# Apparent reaction order of silica etching in unbuffered HF

## Statement

Silica is etched in aqueous HF at fixed temperature. Write $c=[\mathrm{HF}]$ for the molar concentration of free, undissociated HF, and $h=[\mathrm{H^+}]$, $f=[\mathrm{F^-}]$, $b=[\mathrm{HF_2^-}]$, where $\mathrm{H^+}$ is the hydrated proton. The total concentration of HF put into the bath is $C=c+f+2b$. Four premises define the model.

1. **Species.** The solutes are HF, $\mathrm{H^+}$, $\mathrm{F^-}$ and $\mathrm{HF_2^-}$. The model contains no added salt or acid, no hydroxide and no higher complexes.
2. **Equilibrium.** The solution is ideal and at equilibrium, with composition-independent constants
$$K_a=\frac{hf}{c},\qquad K_2=\frac{b}{cf}.\tag{1}$$
3. **Neutrality.** The solution carries no net charge.
4. **Rate law.** The active etchant is $\mathrm{HF_2^-}$, and the thickness removed per unit time is $r=kb$, with $k$ independent of bath composition. Etching leaves the concentrations at the surface equal to those of the fresh bulk solution.

Under these premises the etch rate is

$$r=kK_2c\sqrt{\frac{K_ac}{1+K_2c}},\tag{2}$$

and the apparent order with respect to free HF is

$$n\equiv\frac{d\ln r}{d\ln c}=1+\frac{1}{2(1+K_2c)}=\frac{3-p}{2},\qquad p=\frac{K_2c}{1+K_2c}.\tag{3}$$

Here $p$ is the fraction of the anions that are $\mathrm{HF_2^-}$. The order falls monotonically from $3/2$ for $K_2c\ll1$ to $1$ for $K_2c\gg1$, and equals $5/4$ at $c=1/K_2$.

The order with respect to the total concentration is a different quantity:

$$n_C\equiv\frac{d\ln r}{d\ln C}=\frac{n}{1-(n-1)f/C},\tag{4}$$

where

$$f=\sqrt{\frac{K_ac}{1+K_2c}},\qquad C=c+(1+2K_2c)f.\tag{5}$$

It exceeds $n$ at every finite positive concentration. Within the model it tends to $3$ as $C\to0$ and to $1$ as $C\to\infty$. Neither order contains $k$, so oxides that obey premise 4 with different rate constants have the same orders in the same bath.

## Values for a model TEOS oxide in 0.5 percent HF

Take a model film standing for silica deposited from tetraethyl orthosilicate (TEOS), with an assumed rate constant $k$ = 15 nm L/(mol s). For the bath, assume $K_a$ = 0.0007 mol/L, $K_2$ = 4 L/mol and a density $\rho$ = 1.0 g/cm³ at all compositions. The values below belong to this model.

A mass fraction $w$ of HF gives $C=w\rho/(N_Am_{\mathrm{HF}})$, with $N_A$ the Avogadro constant and the molecular mass $m_{\mathrm{HF}}$ = 20.006 amu. Solving (5) for $c$ and using (2) to (4) gives the table.

| $w$ (percent) | $C$ (mol/L) | $c$ (mol/L) | $b$ (mol/L) | $r$ (nm/s) | $n$ | $n_C$ |
|---|---|---|---|---|---|---|
| 0.02 | 0.0100 | 0.00759 | 6.89 × 10⁻⁵ | 0.00103 | 1.485 | 1.669 |
| 0.1 | 0.0500 | 0.0432 | 8.76 × 10⁻⁴ | 0.0131 | 1.426 | 1.491 |
| 0.5 | 0.250 | 0.224 | 0.00817 | 0.123 | 1.263 | 1.276 |
| 2 | 1.00 | 0.903 | 0.0423 | 0.635 | 1.108 | 1.110 |

At 0.5 percent, $K_2c$ = 0.898 and $p$ = 0.473. This bath lies near the midpoint $n=5/4$, which the model reaches at 0.556 percent. To first order, a relative error of 1 percent in its total concentration changes the etch rate by 1.28 percent. In the most dilute bath of the table $n_C$ exceeds $3/2$, although $n$ stays below that value.

## First derivation: mass action and charge balance

This route eliminates the ion concentrations and differentiates the resulting rate law.

**Ion concentrations.** By premises 1 and 3, the proton concentration equals the sum of the two anion concentrations. With $b=K_2cf$ from (1),

$$h=f+b=f\,(1+K_2c).\tag{6}$$

Hence $b/h=K_2c/(1+K_2c)=p$, which identifies $p$ as the share of $\mathrm{HF_2^-}$ among the anions. Inserting (6) into $hf=K_ac$ gives

$$f^2(1+K_2c)=K_ac.$$

The positive root is the expression for $f$ in (5), and $C=c+f+2K_2cf$ is the second relation in (5). Multiplying $f$ by $kK_2c$ gives the rate (2).

**Order in free HF.** Up to an additive constant,

$$\ln r=\tfrac32\ln c-\tfrac12\ln(1+K_2c).$$

Since $d\ln(1+K_2c)/d\ln c=p$, the derivative is $n=3/2-p/2$, which is (3). A second differentiation gives

$$\frac{dn}{d\ln c}=-\frac{K_2c}{2(1+K_2c)^2}<0,$$

so the fall is monotonic.

**The two limits.** For $K_2c\ll1$ the protons are balanced by $\mathrm{F^-}$, so $f\simeq\sqrt{K_ac}$ and $r\simeq kK_2\sqrt{K_a}\,c^{3/2}$. For $K_2c\gg1$ they are balanced by $\mathrm{HF_2^-}$. The fluoride concentration then levels off at $\sqrt{K_a/K_2}$, and $r\simeq k\sqrt{K_aK_2}\,c$.

**Order in total HF.** The logarithmic slope of $b$ with respect to $c$ is $n$, and that of $f=b/(K_2c)$ is $n-1$. Therefore

$$\frac{dC}{d\ln c}=c+(n-1)f+2nb.$$

Every term is positive, so each $C$ corresponds to a single $c$. Subtracting $C-(n-1)f$ from the right side leaves

$$(2n-3)f+2(n-1)b=-pf+(1-p)b=0,$$

because $b=ph$ and $f=(1-p)h$. Thus

$$\frac{dC}{d\ln c}=C-(n-1)f,\tag{7}$$

and the chain rule $n_C=nC/(dC/d\ln c)$ gives (4). Its denominator lies between $1/2$ and $1$, so $n_C>n$. As $c\to0$, $f/C\to1$ and $n_C\to(3/2)/(1/2)=3$. As $c\to\infty$, $f/C\to0$ and $n_C\to1$.

The chain rule that leads from $n$ to $n_C$ matters only where $\mathrm{F^-}$ is an appreciable share of the total, as the plot of (3) and (4) against $c$ shows for the model bath with $K_a$ = 0.0007 mol/L and $K_2$ = 4 L/mol. Around $c=1/K_2$ the two orders nearly coincide and fall together towards $1$. On dilution through $c\approx K_a$ most of the HF dissociates, and $n_C$ climbs towards $3$ while $n$ stays close to $3/2$.

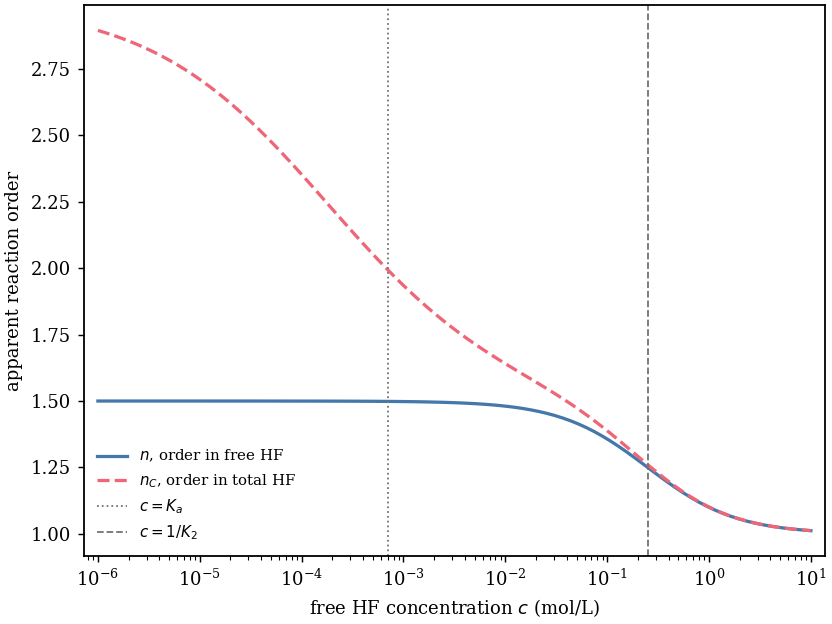

## Second derivation: fluctuations of ion numbers

This route counts the neutral configurations of a sample and obtains the order as a covariance, without using (1) or (6) as equations for the concentrations.

**Statistical weights.** Take a volume $V$ and put $v=N_AV$, so that a particle number divided by $v$ is a molar concentration. The sample exchanges neutral HF units with a reservoir of chemical potential $\mu$ per unit, and $\zeta=e^{\mu/k_BT}$ is the fugacity at temperature $T$. A single solute particle of kind $i$ has the partition function $vq_i$, which includes its solvation. The labels $0$, $H$, $F$, $B$ denote HF, $\mathrm{H^+}$, $\mathrm{F^-}$, $\mathrm{HF_2^-}$.

A neutral configuration has $N_0$ free molecules, $M$ protons, $B$ ions $\mathrm{HF_2^-}$ and $M-B$ ions $\mathrm{F^-}$. It is built from $N=N_0+M+B$ units of HF. For independent solutes its grand canonical weight is

$$\zeta^{N}\,\frac{(vq_0)^{N_0}}{N_0!}\,\frac{(vq_H)^M}{M!}\,\frac{(vq_F)^{M-B}}{(M-B)!}\,\frac{(vq_B)^B}{B!}.$$

The factor in $N_0$ separates and is a Poisson weight of mean $vq_0\zeta$, so $c=q_0\zeta$. Define $K_a=q_Hq_F/q_0$ and $K_2=q_B/(q_0q_F)$; they are shown below to be the constants of (1). The ionic factor becomes

$$W(M,B)=\frac{(v^2K_ac)^M\,(K_2c)^B}{M!\,(M-B)!\,B!},\qquad 0\le B\le M.\tag{8}$$

**The order as a covariance.** The weight (8) depends on $c$ through $c^{M+B}$. Differentiating the normalised average $\langle B\rangle=\sum BW/\sum W$ therefore gives $d\langle B\rangle/d\ln c=\operatorname{Cov}(B,M+B)$. By premise 4 the rate is $k\langle B\rangle/v$, so the order for this sample is

$$n_V=\frac{\operatorname{Cov}(B,M+B)}{\langle B\rangle}.$$

At fixed $M$, (8) is a binomial distribution of $B$ with probability $p=K_2c/(1+K_2c)$, mean $pM$ and variance $p(1-p)M$. Averaging over $M$ with the law of total covariance gives

$$\langle B\rangle=p\langle M\rangle,\qquad \operatorname{Cov}(B,M)=p\operatorname{Var}M,$$

$$\operatorname{Var}B=p(1-p)\langle M\rangle+p^2\operatorname{Var}M.$$

It follows that

$$n_V=(1-p)+(1+p)\,\frac{\operatorname{Var}M}{\langle M\rangle}.\tag{9}$$

**Statistics of the proton number.** Summing (8) over $B$ with the binomial theorem leaves

$$W_M=\frac{\lambda^M}{(M!)^2},\qquad \lambda=v^2K_ac\,(1+K_2c).$$

The sum over $M$ is the series of the modified Bessel function $I_0(2\sqrt\lambda)$. Applying $\lambda\,d/d\lambda$ to its logarithm gives the mean, and the recurrence $M^2W_M=\lambda W_{M-1}$ gives the second moment:

$$\langle M\rangle=\sqrt\lambda\,\frac{I_1(2\sqrt\lambda)}{I_0(2\sqrt\lambda)},\qquad \langle M^2\rangle=\lambda.\tag{10}$$

For large argument $z$, $I_1(z)/I_0(z)=1-1/(2z)-1/(8z^2)+O(z^{-3})$. Hence

$$\langle M\rangle=\sqrt\lambda-\frac14-\frac{1}{32\sqrt\lambda}+O(\lambda^{-1}),$$

$$\operatorname{Var}M=\lambda-\langle M\rangle^2=\frac{\sqrt\lambda}{2}+O(\lambda^{-1/2}).$$

In a large sample the variance is thus half the mean. Equation (9) becomes

$$n_V=\frac{3-p}{2}+\frac{1+p}{8\sqrt\lambda}+O(\lambda^{-1}).\tag{11}$$

**Bulk limit.** As $V\to\infty$ at fixed $c$, $\lambda\to\infty$ and (11) gives (3). The concentrations tend to

$$h=\frac{\sqrt\lambda}{v}=\sqrt{K_ac\,(1+K_2c)},\qquad b=ph,\qquad f=(1-p)h.$$

These give (2) and (5). They also satisfy $hf/c=K_a$ and $b/(cf)=K_2$, which identifies the constants with those of (1).

For the total concentration $C=\langle N\rangle/v$, the same differentiation of the weights gives $d\langle N\rangle/d\ln c=\operatorname{Var}N$. Since $N_0$ is independent of the ion numbers,

$$\operatorname{Var}N=vc+(1+p)^2\operatorname{Var}M+p(1-p)\langle M\rangle.$$

Dividing by $v$, taking the bulk limit and using $C=c+(1+p)h$ yields

$$\frac{dC}{d\ln c}=c+h\left[\tfrac12(1+p)^2+p(1-p)\right]=C-\tfrac12(1-p)^2h.$$

With $n-1=(1-p)/2$ and $f=(1-p)h$, this is (7), and (4) follows.

## What each route assumes

**Both routes** take the list of species and the rate law as premises. Each calculates how $b$ responds to $c$, so the fractional order arises in the solution, with a surface step that is first order in $\mathrm{HF_2^-}$. Both need the bath to be unbuffered, so that its own anions fix the proton concentration. If $h$ were held constant instead, (1) would give $b=K_aK_2c^2/h$ and an order of $2$.

**The first route** assumes the mass-action relations and neutrality for macroscopic concentrations, and needs no microscopic model. Its elimination step holds even if $K_a$ and $K_2$ are concentration quotients that vary with $c$, so (2) keeps its form in that case. Their constancy enters at the differentiation, where variable quotients would add

$$\frac12\,\frac{d\ln K_a}{d\ln c}+\left(1-\frac p2\right)\frac{d\ln K_2}{d\ln c}$$

to the order (3).

**The second route** assumes grand canonical equilibrium of independent solutes, with zero net charge in every configuration. The mass-action relations are its consequence, and the constancy of $K_a$ and $K_2$ follows from that of the $q_i$. It needs the further condition $\lambda\gg1$, meaning that the sample holds many ions. A neutral cube of edge 20 nm in the model bath at 0.5 percent holds on average 82.9 protons. For it, (9) and (10) give $n_V$ = 1.2657, against the bulk value $n$ = 1.2634. By (11), the difference vanishes in inverse proportion to the volume.